# Appendix A. Atom–photon bound state at a photonic band edge

## A.1 Premises and conventions

Energies are divided by $\hbar$ and written as angular frequencies, so that a stationary state of frequency $E$ evolves as $e^{-iEt}$. Square roots of complex numbers are taken on the principal branch, which has its cut on the negative real axis and a positive real part elsewhere. The derivation uses four premises.

**P1 (emitter).** The emitter has a ground state $|\mathrm g\rangle$ at zero frequency and an excited state $|\mathrm e\rangle$ at frequency $\omega_0$.

**P2 (field and coupling).** The field consists of lossless bosonic modes with frequencies $\omega_k$ and annihilation operators $a_k$. The coupling has the rotating-wave form, and there is no other channel of decay or dephasing:

$$
\frac{H}{\hbar}=\omega_0|\mathrm e\rangle\langle \mathrm e|+\sum_k\omega_k a_k^\dagger a_k+\sum_k\Big(g_k|\mathrm e\rangle\langle \mathrm g|\,a_k+g_k^*\,a_k^\dagger|\mathrm g\rangle\langle \mathrm e|\Big). \tag{A1}
$$

This Hamiltonian conserves the number of excitations. A ladder with further levels, such as a transmon, has the same one-excitation sector when its coupling conserves that number, because its second excited level carries two quanta.

**P3 (isotropic edge).** The modes form one continuous band with lower edge $\omega_c$. Their frequency depends on a single wavenumber $q$, measured from the edge, and the coupling-weighted number of modes per unit $q$ is a constant $\Lambda>0$:

$$
\omega_k=\omega_c+Aq^2,\qquad \sum_k|g_k|^2(\cdots)\;\to\;\Lambda\int_{-\infty}^{\infty}dq\,(\cdots). \tag{A2}
$$

Here $A>0$, and the parabola is taken to hold on the whole $q$ axis.

**P4 (initial state).** At $t=0$ the emitter is excited and the field is in its vacuum state. This state is written $|\mathrm e,0\rangle$.

The detuning is $\Delta=\omega_0-\omega_c$. It is negative when the bare transition lies in the gap and positive when it lies in the band.

## A.2 Spectral density of the edge

For a one-dimensional crystal of $N$ cells with period $\ell$, put $q=k-k_0$, where $k_0$ is the wavenumber of the band minimum, and take $g_k=g/\sqrt N$ with $g$ real. The allowed wavenumbers are spaced by $2\pi/(N\ell)$, so that $\Lambda=g^2\ell/(2\pi)$.

For an isotropic three-dimensional band in a volume $V$, put $q=|\mathbf k|-k_0$. Let $\bar g^2/V$ be the squared coupling, summed over polarisations and averaged over directions. A shell of thickness $dq$ contains $4\pi k^2V\,dq/(2\pi)^3$ wavevectors. Holding $k^2$ and $\bar g$ at their values on the sphere $|\mathbf k|=k_0$, as P3 prescribes, gives $\Lambda=\bar g^2k_0^2/(2\pi^2)$. The two geometries therefore lead to the same problem, with different values of one constant.

Define the spectral density by $S(\omega)=\sum_k|g_k|^2\delta(\omega-\omega_k)$. For $\omega>\omega_c$ the argument of the delta function vanishes at the two points $q=\pm\sqrt{(\omega-\omega_c)/A}$. At each of them $|d\omega_k/dq|=2\sqrt{A(\omega-\omega_c)}$. Adding the two contributions gives

$$
S(\omega)=\frac{\beta^{3/2}}{\pi\sqrt{\omega-\omega_c}}\quad(\omega>\omega_c),\qquad \beta^{3/2}\equiv\frac{\pi\Lambda}{\sqrt A}, \tag{A3}
$$

and $S=0$ below the edge. Since $S$ has the dimension of a frequency, so has $\beta$. In one dimension

$$
\beta^{3/2}=\frac{g^2\ell}{2\sqrt A}. \tag{A4}
$$

## A.3 Amplitude equations and self-energy

By P2 and P4 the state stays in the one-excitation sector,

$$
|\psi(t)\rangle=c(t)\,|\mathrm e,0\rangle+\sum_k\phi_k(t)\,|\mathrm g,1_k\rangle ,
$$

where $|\mathrm g,1_k\rangle$ has one photon in mode $k$. The Schrödinger equation becomes

$$
i\dot c=\omega_0c+\sum_kg_k\phi_k,\qquad i\dot\phi_k=\omega_k\phi_k+g_k^*c, \tag{A5}
$$

with $c(0)=1$ and $\phi_k(0)=0$. For $\operatorname{Im}z>0$ introduce the transform

$$
C(z)=-i\int_0^\infty e^{izt}c(t)\,dt,
$$

and define $\Phi_k(z)$ from $\phi_k(t)$ in the same way. The integrals converge because the amplitudes are bounded by 1. Integration by parts turns $i\dot c$ into $zC-c(0)$, so (A5) becomes

$$
(z-\omega_0)C=1+\sum_kg_k\Phi_k,\qquad (z-\omega_k)\Phi_k=g_k^*C .
$$

Solving the second equation for $\Phi_k$ and inserting it in the first gives

$$
C(z)=\frac{1}{z-\omega_0-\Sigma(z)},\qquad \Sigma(z)=\sum_k\frac{|g_k|^2}{z-\omega_k}=\int_{\omega_c}^\infty\frac{S(\omega)\,d\omega}{z-\omega}. \tag{A6}
$$

No expansion in the coupling has been made, so (A6) holds for any $\beta$ within P1–P4.

To evaluate the self-energy $\Sigma$, first take $z$ real and below $\omega_c$. With (A2) and the substitution $q=\sqrt{(\omega_c-z)/A}\,\tan\theta$,

$$
\Sigma(z)=-\Lambda\int_{-\infty}^{\infty}\frac{dq}{\omega_c-z+Aq^2}=-\frac{\Lambda}{\sqrt{A(\omega_c-z)}}\int_{-\pi/2}^{\pi/2}d\theta .
$$

The integral converges at large $|q|$ without a cutoff, and the definition of $\beta$ gives

$$
\boxed{\;\Sigma(z)=-\frac{\beta^{3/2}}{\sqrt{\omega_c-z}}\;} \tag{A7}
$$

Both the integral in (A6) and the right side of (A7) are analytic in the plane cut along $[\omega_c,\infty)$. They agree on the real axis below $\omega_c$, so by the identity theorem they agree throughout the cut plane. Equation (A6) then continues $C(z)$ to that plane.

Just above the cut, $\omega_c-z$ has a small negative imaginary part, and its principal root is $-i\sqrt{\omega-\omega_c}$. Just below, the sign is reversed. Hence

$$
\Sigma(\omega\pm i0)=\mp\frac{i\beta^{3/2}}{\sqrt{\omega-\omega_c}}=\mp i\pi S(\omega),\qquad \omega>\omega_c. \tag{A8}
$$

The self-energy is thus real and negative in the gap, and purely imaginary in the band.

## A.4 Existence and uniqueness of the bound state

The poles of $C$ are the zeros of $F(z)=z-\omega_0-\Sigma(z)$. From the integral in (A6),

$$
\operatorname{Im}F(z)=\operatorname{Im}z\left[1+\int_{\omega_c}^\infty\frac{S(\omega)\,d\omega}{|z-\omega|^2}\right].
$$

The bracket is positive, so $F$ has no zero off the real axis. On the two sides of the cut, (A8) gives $\operatorname{Im}F=\pm\pi S\neq0$, so there is no zero inside the band either. A zero must therefore be a real frequency $E<\omega_c$ that satisfies

$$
\boxed{\;E-\omega_0=-\frac{\beta^{3/2}}{\sqrt{\omega_c-E}}\;} \tag{A9}
$$

On the interval $E<\omega_c$ the function $F$ is continuous and strictly increasing, since

$$
F'(E)=1+\frac{\beta^{3/2}}{2(\omega_c-E)^{3/2}}>0. \tag{A10}
$$

As $E\to-\infty$ the self-energy vanishes and $F\to-\infty$. As $E$ approaches $\omega_c$ from below, the self-energy diverges to $-\infty$ and $F\to+\infty$, whatever the value of $\omega_0$. By the intermediate value theorem and monotonicity, **(A9) has a unique solution for every detuning and every $\beta>0$**. This includes $\Delta>0$, where the bare transition lies inside the band. The right side of (A9) is negative, so $E$ lies below $\omega_0$ as well as below $\omega_c$.

Introduce the binding frequency $\delta$ and two dimensionless variables,

$$
\delta=\omega_c-E,\qquad s=\sqrt{\delta/\beta},\qquad D=\Delta/\beta .
$$

Then $E-\omega_0=-\beta(s^2+D)$ and $\Sigma(E)=-\beta/s$. Multiplying (A9) by $-s/\beta$ turns it into a cubic:

$$
f(s)\equiv s^3+Ds-1=0,\qquad s>0. \tag{A11}
$$

By the argument just given, this cubic has a unique positive root, and $E=\omega_c-\beta s^2$.

## A.5 Residue and photon cloud

The zero of $F$ is simple by (A10), so the residue of $C=1/F$ at $E$ is $Z=1/F'(E)$:

$$
\boxed{\;Z=\left[1+\frac{\beta^{3/2}}{2(\omega_c-E)^{3/2}}\right]^{-1}\;} \tag{A12}
$$

In terms of the root of (A11),

$$
Z=\frac{2s^3}{2s^3+1}=\frac{2s^2}{3s^2+D}, \tag{A13}
$$

where the second form follows on replacing the 1 in the denominator by $s^3+Ds$. The first form shows that $0<Z<1$ at every finite detuning.

To identify the state that belongs to this pole, insert amplitudes proportional to $e^{-iEt}$ in (A5). The second equation gives $\phi_k=g_k^*c/(E-\omega_k)$, and the first then reduces to (A9). The squared norm of this solution is

$$
|c|^2\left[1+\sum_k\frac{|g_k|^2}{(E-\omega_k)^2}\right]=|c|^2\,[1-\Sigma'(E)]=\frac{|c|^2}{Z}.
$$

The norm is finite, so the solution is a bound state. Normalised, it reads

$$
|B\rangle=\sqrt Z\left(|\mathrm e,0\rangle+\sum_k\frac{g_k^*}{E-\omega_k}\,|\mathrm g,1_k\rangle\right). \tag{A14}
$$

Thus $Z=|\langle \mathrm e,0|B\rangle|^2$ is the probability that the emitter is excited in the bound state, and $1-Z$ is the probability that the excitation is a photon.

In one dimension, with the emitter at $x=0$, define the photon envelope by $\varphi(x)=(N\ell)^{-1/2}\sum_k\phi_ke^{iqx}$. The amplitudes of (A14) give

$$
\varphi(x)=-g\sqrt{Z\ell}\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac{e^{iqx}}{\delta+Aq^2}=-\frac{g\sqrt{Z\ell}}{2\sqrt{A\delta}}\,e^{-|x|/\xi},\qquad \xi=\sqrt{\frac A\delta}. \tag{A15}
$$

The integral is done by closing the contour around the pole at $q=i/\xi$ for $x>0$ and around the pole at $q=-i/\xi$ for $x<0$. The photon is therefore localised around the emitter with decay length $\xi$. With (A4) and (A12), its total weight is

$$
\int_{-\infty}^{\infty}|\varphi|^2dx=\frac{Zg^2\ell\,\xi}{4A\delta}=Z\,\frac{\beta^{3/2}}{2\delta^{3/2}}=1-Z,
$$

as the normalisation of (A14) requires.

## A.6 Time evolution and trapped population

The inverse of the transform in Section A.3 is

$$
c(t)=\frac{i}{2\pi}\int_{-\infty+i\eta}^{\infty+i\eta}e^{-izt}\,C(z)\,dz,\qquad \eta>0 .
$$

For $t>0$, close the contour in the lower half-plane, with a detour around the cut. The large arcs contribute nothing by Jordan's lemma, because $C\sim1/z$. A small circle around the branch point contributes nothing as its radius shrinks, because $C$ vanishes there as $\sqrt{\omega_c-z}$. The pole is encircled clockwise and contributes $Ze^{-iEt}$. The two sides of the cut contribute the difference $C(\omega+i0)-C(\omega-i0)=2i\operatorname{Im}C(\omega+i0)$. With (A8), the result is

$$
c(t)=Ze^{-iEt}+\int_{\omega_c}^\infty\rho(\omega)\,e^{-i\omega t}\,d\omega,\qquad \rho(\omega)=\frac{S(\omega)}{(\omega-\omega_0)^2+\pi^2S(\omega)^2}. \tag{A16}
$$

Now put $\omega=\omega_c+\beta u^2$, so that $S=\beta/(\pi u)$ and $d\omega=2\beta u\,du$. With the scaled time $\tau=\beta t$ and the amplitude $b(\tau)=e^{i\omega_ct}c(t)$, (A16) becomes

$$
b(\tau)=Ze^{is^2\tau}+\frac2\pi\int_0^\infty\frac{u^2\,e^{-iu^2\tau}}{1+u^2(u^2-D)^2}\,du. \tag{A17}
$$

The modulus of the integrand is bounded and falls as $u^{-4}$, so $\rho$ is integrable. Letting $\tau\to0$ and using $b(0)=1$ gives the sum rule

$$
\int_{\omega_c}^\infty\rho(\omega)\,d\omega=1-Z. \tag{A18}
$$

Because $\rho$ is integrable, the Riemann–Lebesgue lemma makes the integral in (A16) vanish as $t\to\infty$. The pole term keeps its modulus. The excited-state population $P(t)=|c(t)|^2$ therefore tends to

$$
\boxed{\;P_\infty=\lim_{t\to\infty}P(t)=Z^2\;} \tag{A19}
$$

The two factors of $Z$ follow from the decomposition

$$
|\psi(t)\rangle=\sqrt Z\,e^{-iEt}|B\rangle+|\psi_{\rm c}(t)\rangle ,
$$

in which the continuum part $|\psi_{\rm c}\rangle$ is orthogonal to $|B\rangle$ and has squared norm $1-Z$. The initial state is found in $|B\rangle$ with probability $Z$, and within $|B\rangle$ the emitter is excited with probability $Z$.

The overlap of $|\psi_{\rm c}(t)\rangle$ with any fixed normalisable state is the Fourier transform of $\sqrt\rho$ times a square-integrable function. That product is integrable by the Cauchy–Schwarz inequality, so the overlap tends to zero: the continuum part is radiated away. At long times the excitation is thus divided into a fraction $Z^2$ in the emitter, a fraction $Z(1-Z)$ in the bound photon cloud and a fraction $1-Z$ in radiation. The three fractions add to 1.

## A.7 Dependence on detuning

Differentiating (A9) with respect to $\omega_0$ gives $F'(E)\,\partial E/\partial\omega_0=1$, that is, $\partial E/\partial\omega_0=Z>0$. Raising $\omega_0$ therefore lowers $\delta$ and $s$. By (A13) and (A15), $Z$ and $P_\infty$ decrease continuously with detuning, while $\xi$ increases.

**Transition at the edge.** For $\omega_0=\omega_c$ the cubic is $s^3=1$, so that

$$
E=\omega_c-\beta,\qquad Z=\frac23,\qquad \boxed{\;P_\infty=\frac49\;} \tag{A20}
$$

The photon cloud holds $2/9$ of the excitation and $1/3$ is radiated. The last fraction also follows directly from (A17), with the substitution $v=u^3$:

$$
\frac2\pi\int_0^\infty\frac{u^2\,du}{1+u^6}=\frac{2}{3\pi}\int_0^\infty\frac{dv}{1+v^2}=\frac13 .
$$

These fractions are independent of $\beta$, which sets the binding frequency, the size of the cloud and the time scale.

**Transition deep in the gap.** For $D\to-\infty$, write (A11) as $s^2=|D|+1/s$. Then $s\simeq|D|^{1/2}$, and to leading order

$$
E\simeq\omega_0-\frac{\beta^{3/2}}{|\Delta|^{1/2}},\qquad 1-Z\simeq\frac12\left(\frac{\beta}{|\Delta|}\right)^{3/2}.
$$

The bound state tends to the bare excited state, and $P_\infty\to1$.

**Transition deep in the band.** For $D\to+\infty$, write (A11) as $s=1/(D+s^2)$. Then $s\simeq1/D$, and to leading order

$$
\delta\simeq\frac{\beta^3}{\Delta^2},\qquad Z\simeq2\left(\frac\beta\Delta\right)^3,\qquad P_\infty\simeq4\left(\frac\beta\Delta\right)^6 .
$$

The bound state tends to a pure photon just below the edge, with a decay length that grows in proportion to $\Delta$.

The fraction $Z^2$ left in the emitter at long times is compared in the figure with the fractions $Z(1-Z)$ in the photon cloud and $1-Z$ in radiation, all of which depend only on $D=\Delta/\beta$ through (A11) and (A13). Trapping gives way smoothly to radiation over a few $\beta$ of detuning, and at the edge the three curves pass through $4/9$, $2/9$ and $1/3$, respectively. The share of the cloud peaks at $1/4$ just inside the band, where $Z=1/2$ and $D=$ 0.63.

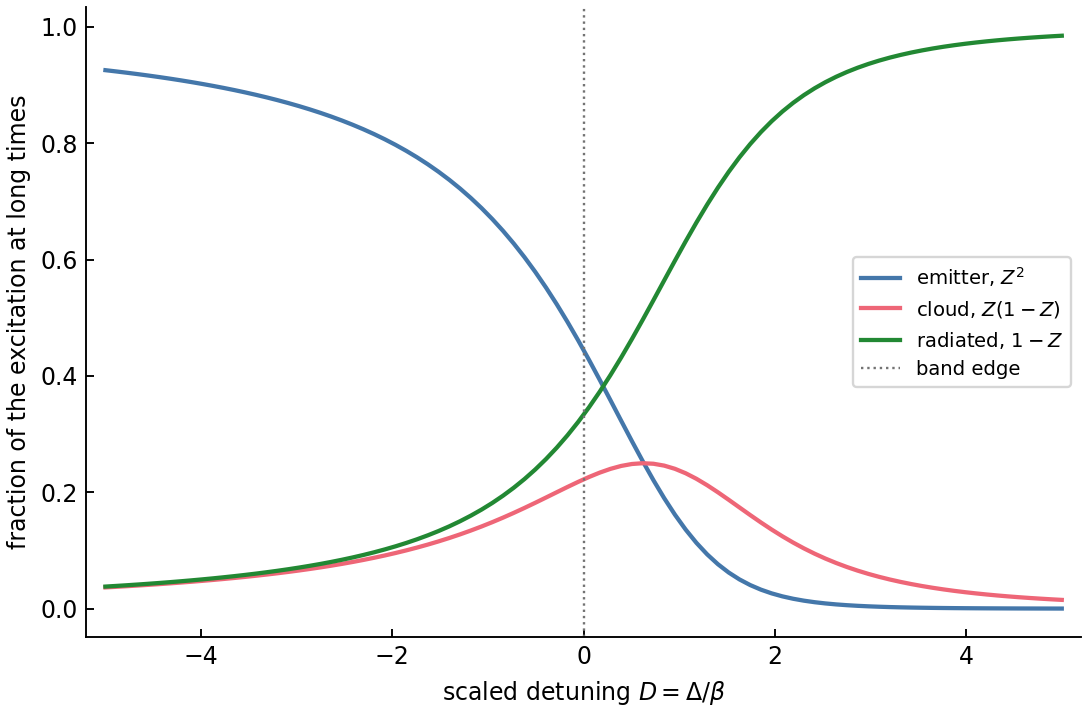

## A.8 Approach to the trapped population

With $w=\sqrt{(\omega_c-z)/\beta}$, equations (A6) and (A7) give $C=-w/[\beta f(w)]$. The Laplace transform of $b(\tau)$, with variable $p$, equals $i\beta C$ at $z=\omega_c+i\beta p$, where $w=e^{-i\pi/4}\sqrt p$.

Let $s_1=s$, $s_2$ and $s_3$ be the roots of $f$. In this section they are taken to be distinct, which means $4D^3+27\neq0$. Partial fractions then give

$$
\int_0^\infty e^{-p\tau}b(\tau)\,d\tau=-\frac{iw}{f(w)}=-ie^{i\pi/4}\sum_{j=1}^3\frac{s_j}{f'(s_j)}\,\frac{1}{\sqrt p-y_j},\qquad y_j=e^{i\pi/4}s_j . \tag{A21}
$$

The roots obey three identities:

$$
\sum_j\frac{s_j}{f'(s_j)}=0,\qquad \sum_j\frac{s_j^2}{f'(s_j)}=1,\qquad \sum_j\frac{1}{s_jf'(s_j)}=1. \tag{A22}
$$

The first two follow by comparing the partial fractions of $w/f(w)$ with its behaviour $w^{-2}$ at large $w$. The third follows from the partial fractions of $1/f(w)$ at $w=0$, where $f=-1$.

For sufficiently large $\operatorname{Re}p$, the function $1/(\sqrt p-y)$ is the Laplace transform of $(\pi\tau)^{-1/2}+y\,e^{y^2\tau}\operatorname{erfc}(-y\sqrt\tau)$. When (A21) is inverted term by term, the parts proportional to $\tau^{-1/2}$ cancel by the first identity in (A22). Since $-ie^{i\pi/4}y_j=s_j$, what remains is

$$
b(\tau)=\sum_{j=1}^3\frac{s_j^2}{3s_j^2+D}\,e^{is_j^2\tau}\operatorname{erfc}\!\left(-e^{i\pi/4}s_j\sqrt\tau\right). \tag{A23}
$$

The second identity confirms that $b(0)=1$.

For large $|\zeta|$, with $\Theta$ the unit step function,

$$
e^{\zeta^2}\operatorname{erfc}(-\zeta)=2\,\Theta(\operatorname{Re}\zeta)\,e^{\zeta^2}-\frac{1}{\sqrt\pi\,\zeta}+\frac{1}{2\sqrt\pi\,\zeta^3}+O(\zeta^{-5}).
$$

Apply this with $\zeta=y_j\sqrt\tau$. For the positive root the exponential term is $Ze^{is^2\tau}$, by the second form of (A13). The other two roots have sum $-s$ and product $1/s$, so both have negative real parts. If such a root has $\operatorname{Re}y_j>0$, the argument of $y_j$ lies between $-\pi/2$ and $-\pi/4$. Then $\operatorname{Re}y_j^2<0$, and its exponential term decays.

The terms in $\zeta^{-1}$ cancel by the first identity in (A22), and the terms in $\zeta^{-3}$ are summed by the third. Therefore

$$
b(\tau)=Ze^{is^2\tau}+\frac{e^{-3\pi i/4}}{2\sqrt\pi\,\tau^{3/2}}+O(\tau^{-5/2}).
$$

Taking the squared modulus, and using $s^2\tau=\delta\,t$, gives

$$
P(t)=Z^2+\frac{Z}{\sqrt\pi\,(\beta t)^{3/2}}\cos\!\left(\delta\,t+\frac{3\pi}{4}\right)+O\!\left((\beta t)^{-5/2}\right) \tag{A24}
$$

as $t\to\infty$ at fixed detuning. The population approaches $Z^2$ through oscillations at the binding frequency, with an envelope that falls as $t^{-3/2}$.

## A.9 Numerical illustration: a transmon in a microwave photonic crystal

Model the photonic crystal as an infinite chain of lossless microwave resonators with frequency $\omega_r$, period $\ell$ and nearest-neighbour hopping amplitude $-J$, where $J>0$. An aluminium transmon, described by P1 and P2 with a tunable frequency $\omega_0$, couples to one resonator with strength $g$. The assumed parameters are $\omega_r/2\pi=$ 8 GHz, $J/2\pi=$ 500 MHz, $g/2\pi=$ 100 MHz and $\ell=$ 5 mm. All the numbers below are results of this model.

Plane waves diagonalise the chain, with $\omega_k=\omega_r-2J\cos k\ell$ and $g_k=g/\sqrt N$. The lower edge is $\omega_c=\omega_r-2J$, so that $\omega_c/2\pi=$ 7.00 GHz. Replacing the cosine by its parabola about $k=0$ gives P3 with $A=J\ell^2$. Equation (A4) then yields

$$
\beta=\left(\frac{g^4}{4J}\right)^{1/3},
$$

or $\beta/2\pi=$ 36.8 MHz. Solving (A11) and using (A13), (A15) and (A19) gives the following values.

| $\Delta/2\pi$ (MHz) | $D$ | $\delta/2\pi$ (MHz) | $\xi/\ell$ | $Z$ | $P_\infty$ |
|---|---|---|---|---|---|
| −100 | −2.71 | 120 | 2.04 | 0.922 | 0.850 |
| −50 | −1.36 | 75.7 | 2.57 | 0.855 | 0.731 |
| 0 | 0 | 36.8 | 3.68 | 0.667 | 0.444 |
| 50 | 1.36 | 12.7 | 6.27 | 0.288 | 0.0832 |
| 100 | 2.71 | 4.57 | 10.5 | 0.0804 | 0.00647 |

With the transmon tuned to the edge, the bound state lies at $E/2\pi=$ 6.963 GHz, and its photon cloud has decay length $\xi=$ 18.4 mm. The oscillation in (A24) has period $2\pi/\beta=$ 27.1 ns. At $t=$ 50 ns, where $\beta t=$ 11.6, the closed form (A23) gives $P=$ 0.4464 and the two terms of (A24) give 0.4464. The envelope of the oscillation at that time is 0.0096.

The effect of the parabolic replacement follows from evaluating (A6) with the full cosine band. With $\theta=k\ell$ and $\delta=\omega_c-E>0$,

$$
\Sigma_{\rm ch}(E)=-\frac{g^2}{2\pi}\int_{-\pi}^{\pi}\frac{d\theta}{\delta+2J-2J\cos\theta}=-\frac{g^2}{\sqrt{\delta(\delta+4J)}}. \tag{A25}
$$

This is (A7) multiplied by $(1+\delta/4J)^{-1/2}$, so (A7) is its limit for $\delta/4J\to0$. Above the upper edge $\omega_c+4J$, the self-energy has the same form with the opposite sign and with $\delta$ measured upward from that edge. The monotonicity argument of Section A.4 then gives one bound state on each side of the band.

For $\omega_0=\omega_c$, squaring the pole condition $E-\omega_0=\Sigma_{\rm ch}(E)$ gives $\delta_-^3(\delta_-+4J)=g^4$ for the lower state and $\delta_+(\delta_++4J)^3=g^4$ for the upper one. Differentiating (A25) gives their residues,

$$
Z_\pm=\left[1+\frac{g^2(\delta_\pm+2J)}{[\delta_\pm(\delta_\pm+4J)]^{3/2}}\right]^{-1}.
$$

The lower state has $\delta_-/2\pi=$ 36.6 MHz and $Z_-=$ 0.663, and the upper state has $Z_+=$ 1.2 × 10⁻⁵. At long times the two pole terms beat, so the population oscillates with amplitude $2Z_+Z_-=$ 1.7 × 10⁻⁵ about the mean $Z_-^2+Z_+^2=$ 0.439. For the assumed circuit, the mean trapped population of the transmon in the full band is thus 1.2% below the band-edge value $4/9$.